OPTIMUM SCAN SPEED OF AN ACCELERATION-LIMITED SCANNER
Margin comments

The lines under comment:

"A scanner exposes fields of length H through a slit of width w, in alternating scan directions. With acceleration a and settling time t_s the time per field is

T(v) = (H + w)/v + 2v/a + t_s.   (1)

It is least at

v_opt = √(a(H + w)/2),   (2)

where

T_min = 2√(2(H + w)/a) + t_s.   (3)"

[1] At "a scanner exposes fields": the premises

The comments use the following premises.

(a) The slit is fixed in space. Wafer and reticle move through its image and its object region at constant speed for as long as any part of the field is illuminated.

(b) The next field lies in the same row, beside the last one, and is scanned in the opposite direction.

(c) Between two exposures the scan motion has three parts: a run-out at constant speed, one reversal at constant acceleration, and a lead-in at constant speed, in which the servo error settles.

(d) The lead-in time t_0 that the servo needs is a fixed number. It depends neither on v nor on a.

(e) The sideways step of the wafer to the next field is finished by the end of the reversal. Comment [13] turns this into a condition on the wafer stage.

(f) The source can deliver the required dose at the chosen speed. Comment [12] turns this into a limit on v.

The quantity to be minimised is the repeat time T, counted from the start of one exposure to the start of the next. The variable is the scan speed v. The lengths H and w, the acceleration a and the time t_s stay fixed.

[2] At "length H", "width w", "acceleration a": in which plane?

All lengths, speeds and accelerations in (1) to (3) are measured at the wafer and along the scan. In particular w is the short side of the slit image, taken over its full illuminated extent.

In a 4x system a pattern on the reticle is four times as long as its image. Let x be the distance that the wafer has moved along the scan and X the distance that the reticle has moved. The image stays fixed on the wafer if

X = 4x.

The two motions may point in the same or in opposite directions, according to the orientation of the image; x and X are each counted along their own stage's direction of motion in the first scan. Differentiating once and twice with respect to time gives

V = 4v,   A = 4 dv/dt,

where V is the speed and A the acceleration of the reticle stage.

Let A_R be the largest acceleration of the reticle stage and A_W that of the wafer stage along each of its axes. A synchronous motion must satisfy 4|dv/dt| ≤ A_R and |dv/dt| ≤ A_W. The acceleration available at wafer scale is therefore the smaller of A_R/4 and A_W. The system is limited by the reticle stage if A_R/4 < A_W, and then

a = A_R/4.   (4)

[3] At "(H + w)/v": why the slit width is added

Put the slit at 0 ≤ y ≤ w, and let the field move towards positive y. At time zero its leading edge is at y = 0. A point that lies a distance s behind the leading edge, with 0 ≤ s ≤ H, has the position

y(t) = vt − s.

It enters the slit when y = 0, at t = s/v, and leaves it when y = w, at t = (s + w)/v. The first entry belongs to s = 0 and happens at t = 0. The last exit belongs to s = H and happens at t = (H + w)/v. Between these two moments some part of the field is illuminated, so by premise (a) the speed must be constant throughout. With the abbreviation

L = H + w

the exposure takes L/v, and the stage travels L at wafer scale.

The time L/v belongs to the field as a whole. A single point is illuminated for (s + w)/v − s/v = w/v, whatever its s.

[4] At "alternating scan directions": where the next exposure begins

At the end of the exposure x = L, and the trailing edge of the field has just left the slit. For the next field the reticle runs backwards. The edge that left the slit last now has to enter it first, through the side by which it left. This is the same position of the reticle, x = L, passed with velocity −v.

The task between two exposures is thus fully stated: bring the reticle from position L with velocity +v to position L with velocity −v. The second exposure ends at x = 0, and the mirror image of the same task follows there. By premise (b) the wafer stage has the same task along the scan axis, on its own scale.

[5] At "2v/a": the reversal

The velocity must change from +v to −v, which is a change of magnitude 2v. Since |dv/dt| ≤ a, a reversal of duration τ can change the velocity by at most aτ. Hence aτ ≥ 2v, or

τ ≥ 2v/a.

A constant acceleration −a attains the bound. With time t counted from the start of the reversal, the velocity is then v − at, and the displacement is

∫₀^τ (v − at) dt = vτ − aτ²/2 = 2v²/a − 2v²/a = 0   for τ = 2v/a.

The stage leaves the reversal at the very place where it entered it. In between, it comes to rest at t = v/a, at the distance

∫₀^{v/a} (v − at) dt = v²/(2a)   (5)

beyond that place.

[6] At "t_s": what the settling time has to contain

Let the run-out last t_1 and the lead-in t_2. The run-out moves the stage by +v t_1, the reversal by zero, and the lead-in by −v t_2. Comment [4] requires that the sum vanish:

v t_1 + 0 − v t_2 = 0,   so   t_1 = t_2.

A lead-in of duration t_0 therefore has to be matched by a run-out of the same duration. Without the run-out the stage would cross x = L as soon as the reversal ends, and would have no time left to settle before the exposure.

This fixes the convention for t_s. It is the whole settling allowance per field, that is, all the time spent at constant speed outside the exposure:

t_s = t_1 + t_2 = 2t_0.   (6)

If a data sheet of a model stage states the lead-in t_0, twice that value goes into (1). By premise (d) t_s is independent of v.

[7] At "the time per field is": the sum

The repeat time is the exposure time of [3], plus the reversal time of [5], plus the allowance of [6]:

T(v) = L/v + 2v/a + t_s.

This is (1). The first term falls with speed, because a fixed distance is covered sooner. The second rises with speed, because a larger velocity has to be reversed.

[8] At "it is least at": the minimum by differentiation

For v > 0,

dT/dv = −L/v² + 2/a.

The derivative vanishes if v² = aL/2. The positive root is

v_opt = √(aL/2),

which is (2). To see that this is the minimum over all positive speeds, replace L by 2v_opt²/a in the derivative:

dT/dv = (2/a)(1 − v_opt²/v²).   (7)

The bracket is negative for v < v_opt and positive for v > v_opt. So T falls all the way up to v_opt and rises from there on. There is one minimum, and it is the global one.

[9] At "where T_min = …": the same minimum without calculus

The two terms that depend on v have a product free of v:

(L/v)(2v/a) = 2L/a.

Write their sum as a square plus a remainder:

L/v + 2v/a = (√(L/v) − √(2v/a))² + 2√(2L/a).   (8)

Expanding the square gives L/v + 2v/a − 2√(2L/a), which confirms the identity. The square is never negative, so

T(v) ≥ 2√(2L/a) + t_s.

Equality holds if the square vanishes, that is, if L/v = 2v/a. This again gives v² = aL/2, and it gives (3) at the same time.

The condition for equality has a direct reading: at the best speed the stage spends as much time reversing as it spends exposing. Each part takes

L/v_opt = 2v_opt/a = √(2L/a).

The allowance t_s appears in T_min but not in v_opt, because it adds the same constant to T at every speed.

[10] At "it is least": the cost of another speed

Let v = q v_opt with a positive number q. The exposure time becomes √(2L/a)/q and the reversal time q√(2L/a). Therefore

T(q v_opt) − t_s = (T_min − t_s)(q + 1/q)/2.   (9)

The right side does not change if q is replaced by 1/q. A scan at twice the best speed and a scan at half the best speed take the same time per field. In both cases the factor is (2 + 1/2)/2 = 5/4.

This also gives the price of a mistake in (4). If A_R = 4a is put in place of a in (2), the speed comes out twice as high as v_opt. The stage still has the acceleration A_R/4 at wafer scale, so the part of T that depends on speed is 5/4 of its minimum.

[11] At "the time per field": does a finite row change the optimum?

A row of n fields has n exposures but n − 1 reversals. It also needs a start and a stop. Let the stage start from rest, accelerate for v/a, settle for t_0 = t_s/2, expose the n fields, and brake for v/a directly after the last exposure. The total is

v/a + t_s/2 + nL/v + (n − 1)(2v/a + t_s) + v/a = nT(v) − t_s/2.   (10)

The start and the stop together supply the missing 2v/a. The correction −t_s/2 does not contain v. The speed that minimises T therefore minimises the time of the whole row, from rest to rest, for every n ≥ 1.

If the clock runs instead from the start of the first exposure to the end of the last, the total is nL/v + (n − 1)(2v/a + t_s). Its derivative vanishes at

v_n = √(naL/(2(n − 1))),   n ≥ 2,

which exceeds v_opt by the factor √(n/(n − 1)). The factor tends to 1 as n grows. The two answers differ because the second clock leaves out the start and the stop.

[12] At "v_opt": what if this speed is not allowed?

Let e(y) be the irradiance in the slit. With y = vt − s the dose at a point of the field is

D = ∫ e(vt − s) dt = (1/v) ∫₀^w e(y) dy = E w/v,   (11)

where E is the irradiance averaged over 0 ≤ y ≤ w. The result does not contain s, so every point of the field receives the same dose.

If the source can supply an average irradiance up to E_max, the dose D sets the limit

v ≤ v_D = E_max w/D.

If v_D ≥ v_opt, the optimum (2) is allowed and stands. If v_D < v_opt, then (7) shows that T falls over the whole allowed range. The best choice is then the limit itself, v = v_D, and the time follows from (1), not from (3). The same argument covers an upper limit on the speed of either stage.

[13] At "alternating scan directions": the sideways step

Between two exposures the wafer has to move sideways by the field pitch d, from rest to rest. Let this step begin with the reversal. With the acceleration limit A_W on that axis, let it accelerate for half of the time τ_d and brake for the other half. Each half covers A_W(τ_d/2)²/2, so

d = A_W τ_d²/4,   τ_d = 2√(d/A_W).

Premise (e) then requires τ_d ≤ 2v/a. At the optimum speed 2v_opt/a = √(2L/a), and squaring both sides gives 4d/A_W ≤ 2L/a, or

A_W ≥ 2ad/L.   (12)

If (12) holds, the step fits into the reversal and adds nothing to T. The wafer is then at rest sideways when the lead-in begins.

[14] At "T_min": how it depends on length and acceleration

Differentiate (3) with respect to L at fixed a and t_s:

dT_min/dL = √(2/(aL)) = 1/v_opt.

A small increase of the slit width by δw thus costs the time δw/v_opt per field to first order, as if the speed had been held fixed. The reason is that dT/dv = 0 at the optimum, so the accompanying change of v_opt contributes nothing to first order.

The acceleration enters T_min − t_s as 1/√a. To halve this part of the time per field, a must be made four times as large, and v_opt then doubles.

[15] At "acceleration a": the result for a 4x system limited by its reticle stage

Insert a = A_R/4 from (4) into (2) and (3):

v_opt = √(A_R L/8),
V_opt = 4v_opt = √(2L A_R),
T_min = 4√(2L/A_R) + t_s.   (13)

A calculation carried out at the reticle must agree. There the exposure covers the distance 4L at speed V, and the reversal takes 2(V/A_R):

T = 4L/V + 2(V/A_R) + t_s.

Its derivative −4L/V² + 2/A_R vanishes at V² = 2L A_R. Each of the two terms then equals 2√(2L/A_R), and their sum reproduces (13).

The length of travel follows as well. By (5) the stage comes to rest at v_opt²/(2a) = L/4 beyond the end of the run-out, and the run-out itself covers v_opt t_s/2. Both occur at each end of the scan. The full travel is

S = L + 2(L/4 + v_opt t_s/2) = 3L/2 + v_opt t_s   (14)

at wafer scale, and 4S at the reticle.

[16] At all three formulas: one numerical illustration

Take a model 4x scanner with field length H = 33 mm, slit width w = 8 mm and sideways field pitch d = 26 mm. The stage data are assumed: A_R = 100 m/s² for the reticle stage, A_W = 40 m/s² for each axis of the wafer stage, and a lead-in of t_0 = 5 ms. The dose D = 30 mJ/cm² and the largest average irradiance E_max = 4 W/cm² are assumed too. The results belong to this model.

Limiting stage. At wafer scale the reticle stage allows A_R/4 = 25 m/s². This is less than A_W, so the reticle stage sets a.

Length and allowance. L = H + w = 41 mm, and by (6) t_s = 2t_0 = 10 ms.

Speed. From (2), v_opt = 0.716 m/s at the wafer, and V_opt = 4v_opt = 2.86 m/s at the reticle.

Side conditions. By (12) a sideways step that begins with the reversal needs an acceleration of 31.7 m/s², which is below A_W. By [12] the dose allows speeds up to v_D = 1.07 m/s, which is above v_opt. Both conditions are met, and the optimum stands.

Time per field. The terms of (1) are evaluated below at three speeds, of which only v_opt meets premises (e) and (f) with these data. At v_opt/2 the sideways step, which takes 2√(d/A_W) = 51.0 ms, outlasts the run-out and the reversal together, and 2v_opt exceeds v_D. The outer two lines illustrate formula (1):

v = v_opt/2: exposure 115 ms, reversal 28.6 ms, T = 153 ms
v = v_opt: exposure 57.3 ms, reversal 57.3 ms, T = 125 ms
v = 2v_opt: exposure 28.6 ms, reversal 115 ms, T = 153 ms

Each T includes the same t_s. The middle line shows the equal times of [9], and the outer lines show the symmetry of (9).

The scan speed v is varied in the figure at fixed L = 41 mm, a = 25 m/s² and t_s = 10 ms; the curves show T from (1) with its exposure and reversal terms, leaving aside the limits set by premises (e) and (f). The falling exposure time and the rising reversal time cross at v_opt, and T has its minimum at that same speed.

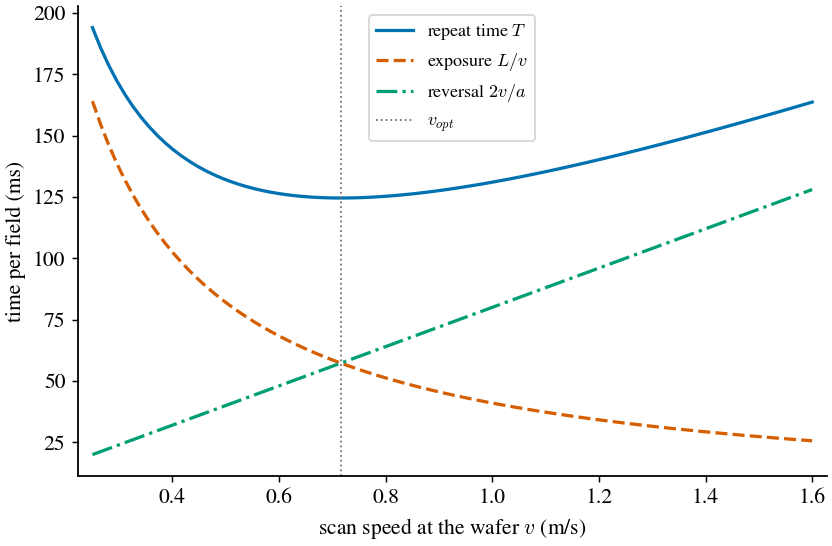

Travel. By (14) the reticle stage moves over 4S = 275 mm between its turning points.

The model scanner therefore reaches its shortest time per field, T_min = 125 ms, at a wafer scan speed of 0.716 m/s.